\section*{Oxygen areal density and the dipole at an oxide--SiO$_2$ interface}

An oxide on SiO$_2$ shifts the flat-band voltage of a gate stack if oxygen ions cross the interface between the two layers. In the model developed here, the transfer is driven by the difference in the number of oxygen atoms per unit area on the two sides. Problems 1 to 3 obtain the ratio of these areal densities from mass densities and chemical formulas. Problems 4 and 5 connect the ratio to the flat-band shift, and Problem 6 applies the result to Y$_2$O$_3$ on SiO$_2$.

The stack consists of silicon, SiO$_2$, an upper oxide and a metal gate, in that order. All layers are planar and laterally uniform, and each oxide is homogeneous and stoichiometric before any transfer. Symbols with the subscript $S$ refer to SiO$_2$, and the same symbols without it refer to the upper oxide. The gate voltage is measured relative to the silicon. Equations are in SI units, with $e$ the positive elementary charge and $\varepsilon_0$ the vacuum permittivity.

\subsection*{Problem 1. Oxygen atoms per unit volume}

An oxide A$_k$O$_m$ has mass density $\rho$. Its atoms have masses $\mu_{\mathrm A}$ and $\mu_{\mathrm O}$. Find the number $n$ of oxygen atoms per unit volume, and show that it does not depend on how the formula unit is chosen.

\paragraph{Solution.}
One formula unit has the mass
\begin{equation}
M = k\mu_{\mathrm A} + m\mu_{\mathrm O}.
\label{eq:mass}
\end{equation}
A volume $V$ contains the mass $\rho V$ and hence $\rho V/M$ formula units, each with $m$ oxygen atoms. Dividing the oxygen count by $V$, and putting $m=2$ for SiO$_2$, gives
\begin{equation}
n = \frac{m\rho}{M}, \qquad n_S = \frac{2\rho_S}{M_S}.
\label{eq:n}
\end{equation}
Multiplying both indexes of the formula by a common factor multiplies $m$ and $M$ by that factor and leaves $n$ unchanged. The formulas Y$_2$O$_3$ and YO$_{3/2}$ therefore give the same answer, provided that $m$ and $M$ belong to the same formula.

The composition enters through $M/m$, the mass of oxide per oxygen atom. An oxide with a higher mass density than SiO$_2$ can thus hold less oxygen per unit volume, if its mass per oxygen atom is higher by a still larger factor.

\subsection*{Problem 2. From volume density to areal density}

Represent the oxygen atoms as lying in equally populated layers parallel to the interface, with spacing $h$. Show that the number $\sigma$ of oxygen atoms per unit area of one layer scales as $n^{2/3}$ when the arrangement is expanded or compressed uniformly. Find the prefactor for the (100) layers of a simple cubic array, and for the (100) and (111) layers of a face-centred cubic (fcc) array.

\paragraph{Solution.}
A slab of thickness $h$ contains one layer, so $\sigma = nh$. Multiplying all lengths by a factor $s$ changes $h$ to $sh$ and $n$ to $n/s^3$. The dimensionless product $g = h\,n^{1/3}$ is unchanged, so it characterizes the shape and orientation of the arrangement, whatever its scale. Eliminating $h$ gives
\begin{equation}
\sigma = g\,n^{2/3}.
\label{eq:sigma}
\end{equation}

A simple cubic array of cube edge $a$ has $n=1/a^3$ and a (100) spacing $h=a$, so $g=1$. An fcc array has four sites per cube, so $n=4/a^3$. Its (100) layers are $a/2$ apart and its (111) layers are $a/\sqrt3$ apart, which gives
\begin{equation}
g_{100} = \frac{4^{1/3}}{2} = 0.794, \qquad
g_{111} = \frac{4^{1/3}}{\sqrt3} = 0.916.
\label{eq:g}
\end{equation}
A direct count confirms the second value. A (111) layer is a triangular mesh of side $a/\sqrt2$, with an area $\sqrt3\,a^2/4$ per site. Its areal density is $4/(\sqrt3\,a^2)$, which equals $g_{111}(4/a^3)^{2/3}$.

For an oxide without specified layers, we adopt the convention of assigning each oxygen atom a cube of volume $1/n$ and taking the cube edge as the layer thickness. This convention corresponds to $g=1$.

\subsection*{Problem 3. The areal density ratio}

Take as a premise that both oxides have the same geometric factor, $g=g_S$. Express $R=\sigma/\sigma_S$ through the mass densities. Find the density $\rho_*$ of the upper oxide at which $R=1$, and the response of $R$ to small changes in the two densities.

\paragraph{Solution.}
By Eq.~\eqref{eq:sigma}, the ratio of the areal densities is $(g/g_S)(n/n_S)^{2/3}$. The geometric factors cancel under the premise, and Eq.~\eqref{eq:n} gives
\begin{equation}
\boxed{\,R = \frac{\sigma}{\sigma_S}
= \left[\frac{m\rho/M}{2\rho_S/M_S}\right]^{2/3}}
\label{eq:R}
\end{equation}
The masses appear as a ratio, so molar masses may replace both formula-unit masses: the Avogadro constant cancels.

Setting the bracket equal to 1 gives the balance density and a compact form of the ratio:
\begin{equation}
\rho_* = \rho_S\,\frac{M/m}{M_S/2}, \qquad
R = \left(\frac{\rho}{\rho_*}\right)^{2/3}.
\label{eq:balance}
\end{equation}
A positive power is an increasing function, so the three conditions $R>1$, $n>n_S$ and $\rho>\rho_*$ are equivalent. The exponent $2/3$ affects how far $R$ lies from 1, but not on which side it lies.

The logarithmic differential of Eq.~\eqref{eq:R} at fixed composition is
\begin{equation}
\frac{\mathrm dR}{R} = \frac23\left(\frac{\mathrm d\rho}{\rho} - \frac{\mathrm d\rho_S}{\rho_S}\right).
\label{eq:sens}
\end{equation}
To first order, a relative error in either density therefore produces a relative error in $R$ that is two thirds as large. Equal relative errors in both densities cancel.

\subsection*{Problem 4. The flat-band shift caused by transferred oxygen}

Let $N$ oxygen ions per unit area move from the upper oxide into SiO$_2$; a negative $N$ means transfer in the opposite direction. Assume that each ion carries the charge $-q$, with the assumed value $q=2\,e$, and leaves the charge $+q$ behind. Model the result as two charge sheets, at assumed distances $d_S$ below and $d$ above the interface, each inside its own oxide. The oxides are linear dielectrics with assumed relative permittivities $\kappa_S$ and $\kappa$, and they contain no other charge. The work functions of the gate and the silicon stay fixed. Find the change in flat-band voltage.

\paragraph{Solution.}
Let $x$ increase toward the gate, with $x=0$ at the interface between the oxides. The sheet at $x=-d_S$ carries the charge $-qN$ per unit area, and the sheet at $x=d$ carries $+qN$.

At flat band the field in the silicon vanishes, so the $x$ component $D$ of the electric displacement is zero below the lower sheet. By Gauss's law, $D$ changes across each sheet by the charge per unit area of that sheet. Hence
\begin{equation}
D(x) =
\begin{cases}
-qN, & -d_S < x < d,\\
0, & \text{elsewhere in the oxides}.
\end{cases}
\label{eq:D}
\end{equation}
The electrostatic potential obeys $\mathrm d\phi/\mathrm dx = -D/\varepsilon(x)$, where $\varepsilon(x)$ is $\varepsilon_0\kappa_S$ for $x<0$ and $\varepsilon_0\kappa$ for $x>0$. To keep the silicon at flat band, the gate voltage must change by the potential step across the pair of sheets:
\begin{equation}
\Delta V_{\mathrm{FB}} = -\int_{-d_S}^{d}\frac{D}{\varepsilon(x)}\,\mathrm dx
= \frac{qN\ell}{\varepsilon_0}, \qquad
\ell = \frac{d_S}{\kappa_S} + \frac{d}{\kappa}.
\label{eq:dV}
\end{equation}
The length $\ell$ is positive, so the shift has the sign of $N$. Oxygen transfer into SiO$_2$ puts the negative sheet nearer the silicon and raises the flat-band voltage. At a given $N$ the shift is independent of both oxide thicknesses, because the pair produces no field outside itself.

\subsection*{Problem 5. Direction and amount of the transfer}

Assume that a mismatch in areal density between the two layers that exchange oxygen costs an energy per unit area equal to $K/2$ times the square of the mismatch. The stiffness $K>0$ is an assumed parameter. Let $N$ minimize the sum of this energy and the electrostatic energy, with no field outside the sheets, and let it stay frozen when a gate voltage is later applied. Find $N$ and express the flat-band shift through $R$.

\paragraph{Solution.}
After the transfer the two layers hold $\sigma-N$ and $\sigma_S+N$ oxygen atoms per unit area, so the mismatch is $\sigma-\sigma_S-2N$. The electrostatic energy per unit area is the integral of $D^2/(2\varepsilon)$ over $x$, which by Eq.~\eqref{eq:D} equals $q^2N^2\ell/(2\varepsilon_0)$. The total is
\begin{equation}
U(N) = \frac K2\,(\sigma-\sigma_S-2N)^2 + \frac{q^2\ell}{2\varepsilon_0}\,N^2 .
\label{eq:U}
\end{equation}
Its derivative vanishes when
\begin{equation}
-2K(\sigma-\sigma_S-2N) + \frac{q^2\ell}{\varepsilon_0}\,N = 0 .
\end{equation}
The second derivative, $4\left[K+q^2\ell/(4\varepsilon_0)\right]$, is positive, so this point is the minimum. Solving for $N$ and using $\sigma-\sigma_S=\sigma_S(R-1)$ gives
\begin{equation}
N = \frac f2\,\sigma_S\,(R-1), \qquad
f = \frac{K}{K+q^2\ell/(4\varepsilon_0)}.
\label{eq:N}
\end{equation}
The factor $f$ lies between 0 and 1. The remaining mismatch is $(1-f)(\sigma-\sigma_S)$, so $f$ is the fraction of the initial mismatch that the transfer removes. Inserting Eq.~\eqref{eq:N} into Eq.~\eqref{eq:dV} yields
\begin{equation}
\boxed{\,\Delta V_{\mathrm{FB}} = \frac{f\,q\,\ell\,\sigma_S}{2\varepsilon_0}\,(R-1)}
\label{eq:final}
\end{equation}

Every factor in front of $R-1$ is positive. Under the premises of Problems 3 to 5, a ratio $R>1$ therefore predicts oxygen transfer into SiO$_2$ and a positive flat-band shift. A ratio $R<1$ predicts transfer out of SiO$_2$ and a negative shift. The sign is independent of the values of $K$, the permittivities and the sheet distances. The magnitude grows with $K$ toward the limit set by $f=1$, at which the two areal densities become equal.

\subsection*{Problem 6. Y$_2$O$_3$ on SiO$_2$}

Consider a model stack of Y$_2$O$_3$ on SiO$_2$ with assumed mass densities $\rho=5.0$~g/cm$^3$ and $\rho_S=2.2$~g/cm$^3$, and the assumed geometric factors $g=g_S=1$. The atomic masses are given as $88.906$~amu for Y, $28.085$~amu for Si and $15.999$~amu for O.

(a) Find $R$ and the direction of the oxygen transfer.

(b) Find the flat-band shift for the assumed parameters $\kappa=12$, $\kappa_S=4$, $d=0.15$~nm, $d_S=0.15$~nm and $K=1$~eV\,nm$^2$.

(c) Find how far either density, or the ratio of the geometric factors, must change to reverse the sign.

\paragraph{Solution.}
(a) Equation~\eqref{eq:mass} gives $M=225.81$~amu for Y$_2$O$_3$, with $m=3$, and $M_S=60.08$~amu. Equations~\eqref{eq:n} and \eqref{eq:sigma} then give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model Y$_2$O$_3$ & Model SiO$_2$\\
\hline
Mass per oxygen atom (amu) & $75.27$ & $30.04$\\
Oxygen volume density (nm$^{-3}$) & $40.0$ & $44.1$\\
Oxygen areal density (nm$^{-2}$) & $11.70$ & $12.48$\\
\hline
\end{tabular}
\end{center}

The upper oxide has $2.273$ times the mass density of the SiO$_2$ layer, but $2.506$ times its mass per oxygen atom. Equation~\eqref{eq:R} becomes
\begin{equation}
R = \left( 2.273 / 2.506 \right)^{2/3} = 0.937.
\end{equation}
Since $R<1$, oxygen in the model moves from SiO$_2$ into Y$_2$O$_3$. The SiO$_2$ side becomes positively charged and the Y$_2$O$_3$ side negatively charged.

(b) The assumed distances and permittivities give $\ell=0.0500$~nm and $q^2\ell/\varepsilon_0=3.62$~eV\,nm$^2$. Equation~\eqref{eq:N} then gives $f=0.525$ and $N=-0.206$~nm$^{-2}$. The transfer removes $1.7$\,\% of the oxygen in one layer of the SiO$_2$. From Eq.~\eqref{eq:final},
\begin{equation}
\Delta V_{\mathrm{FB}} = -0.373~\mathrm V .
\end{equation}
With the other parameters fixed, any positive stiffness gives a shift between zero and the $f=1$ limit of $-0.711$~V.

(c) Equation~\eqref{eq:balance} gives the balance density $\rho_*=5.51$~g/cm$^3$, which is $10.2$\,\% above the assumed Y$_2$O$_3$ density. The next table compares the starting case with the balance point and with two further assumed densities, all other parameters being unchanged.

\begin{center}
\begin{tabular}{cccc}
\hline
$\rho$ (g/cm$^3$) & $R$ & $\Delta V_{\mathrm{FB}}$ (V) & Oxygen transfer\\
\hline
$4.5$ & $0.873$ & $-0.750$ & into Y$_2$O$_3$\\
$5.0$ & $0.937$ & $-0.373$ & into Y$_2$O$_3$\\
$5.51$ & $1$ & $0$ & none\\
$6.0$ & $1.058$ & $0.345$ & into SiO$_2$\\
\hline
\end{tabular}
\end{center}

If instead $\rho$ is held at $5.0$~g/cm$^3$, the sign reverses when the SiO$_2$ density falls below $\rho\,(M_S/2)/(M/m)=2.00$~g/cm$^3$.

Unequal geometric factors multiply the areal density ratio by $g/g_S$. At the starting densities the sign therefore reverses when $g/g_S$ exceeds $1/R=1.07$. The two fcc orientations of Eq.~\eqref{eq:g} have the ratio $g_{111}/g_{100}=2/\sqrt3=1.15$, which is above this threshold, so the predicted sign rests on the premise $g=g_S$ as well as on the assumed densities. With that premise and those densities, the model Y$_2$O$_3$/SiO$_2$ stack has $R=0.937$, transfers oxygen out of the SiO$_2$, and has a negative flat-band shift.

The flat-band shift $\Delta V_{\mathrm{FB}}$ is plotted against the Y$_2$O$_3$ density for $K=0.25$~eV\,nm$^2$, for $K=1$~eV\,nm$^2$ and in the limit $f=1$, with $\rho_S=2.2$~g/cm$^3$, $\ell=0.0500$~nm and $g=g_S=1$ held fixed. These three curves cross zero at the same density, $\rho_*=5.51$~g/cm$^3$, so the stiffness sets the size of the shift but not its sign. The fourth curve, for $K=1$~eV\,nm$^2$ with $g$ raised to $2g_S/\sqrt3$, crosses zero at $4.44$~g/cm$^3$ and is already positive at the assumed density of $5.0$~g/cm$^3$.

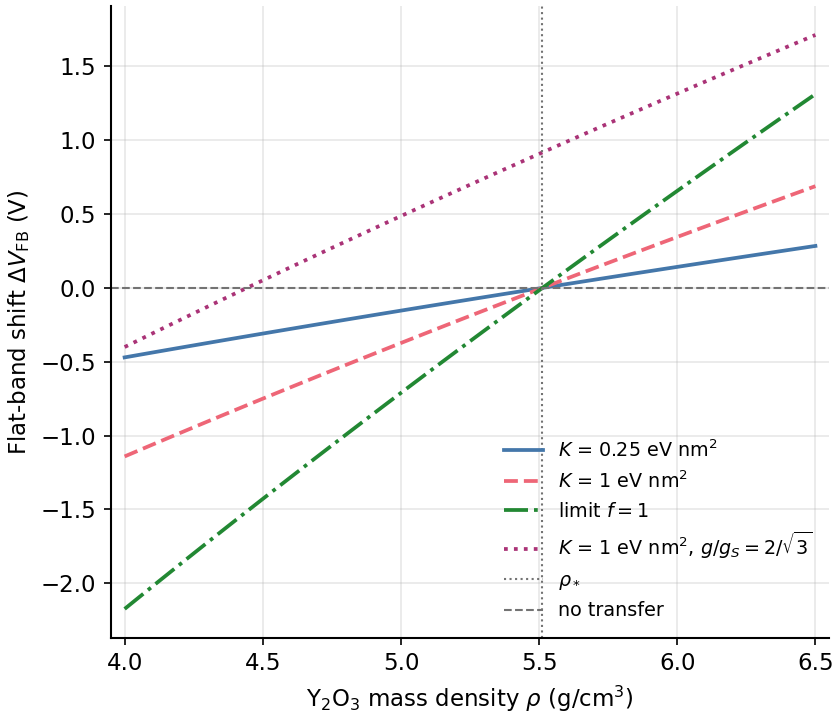

